# Choosing a plane-wave cutoff for a bare proton

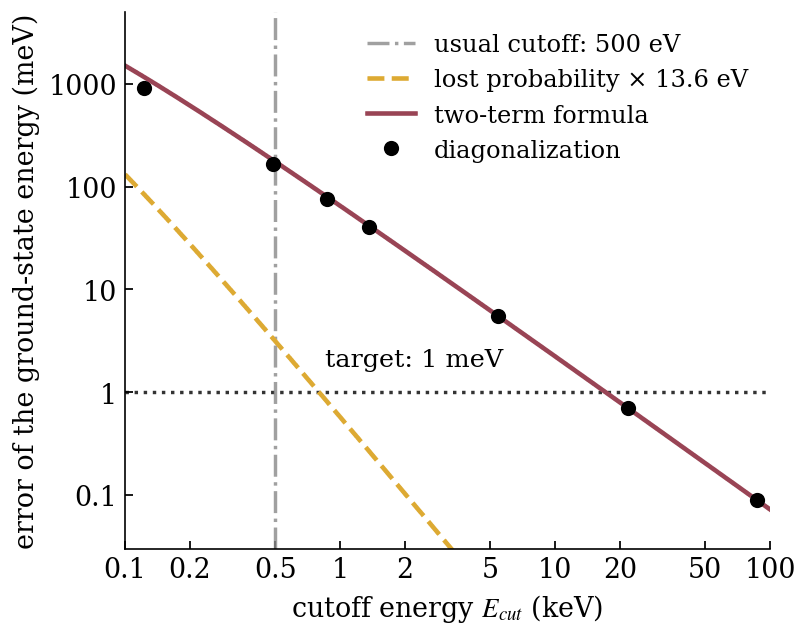

Suppose an isolated hydrogen atom is to serve as an energy reference, converged to 1 meV, with the proton's Coulomb potential left bare. The black points give the cutoff error for one nonrelativistic electron and a fixed point proton in an infinitely large cell, found by diagonalization in the truncated basis. The solid line is its large-cutoff expansion. Read the required cutoff where this line meets the dotted one.

The dashed line meets the same target at a much lower cutoff. It multiplies the probability lost from the exact state by the binding energy, 13.6 eV. Go straight up from that crossing to the solid line: the actual error is still nearly 100 meV.

The lost probability is small, but it is expensive. The wavefunction has a cusp at the proton, which gives its Fourier transform a tail proportional to $k^{-4}$, where $k$ is the wavenumber. Beyond the cutoff wavenumber $K$, the lost probability and its kinetic energy therefore scale as

$$\int_K^\infty k^2\,k^{-8}\,dk\propto K^{-5},\qquad \int_K^\infty k^2\,k^2\,k^{-8}\,dk\propto K^{-3}.$$

With the prefactors kept, the mean kinetic energy of the missing part is $\tfrac53E_{cut}$. This, rather than 13.6 eV, sets the leading price of each unit of lost probability, so the two lines separate as the cutoff rises.

Since $E_{cut}\propto K^2$, the error falls as $E_{cut}^{-3/2}$, while the number of plane waves in a fixed cell grows as $E_{cut}^{3/2}$. Divide your cutoff for 1 meV by 0.5 keV and raise the ratio to the power 3/2: the basis must be about 200 times larger than at the usual cutoff. Relaxing the target to 10 meV still leaves a factor of about 20.

For a reference at 500 eV, then, choose a smooth pseudopotential and test its convergence separately; these curves do not give its error. Keep the bare proton only if the larger basis is affordable.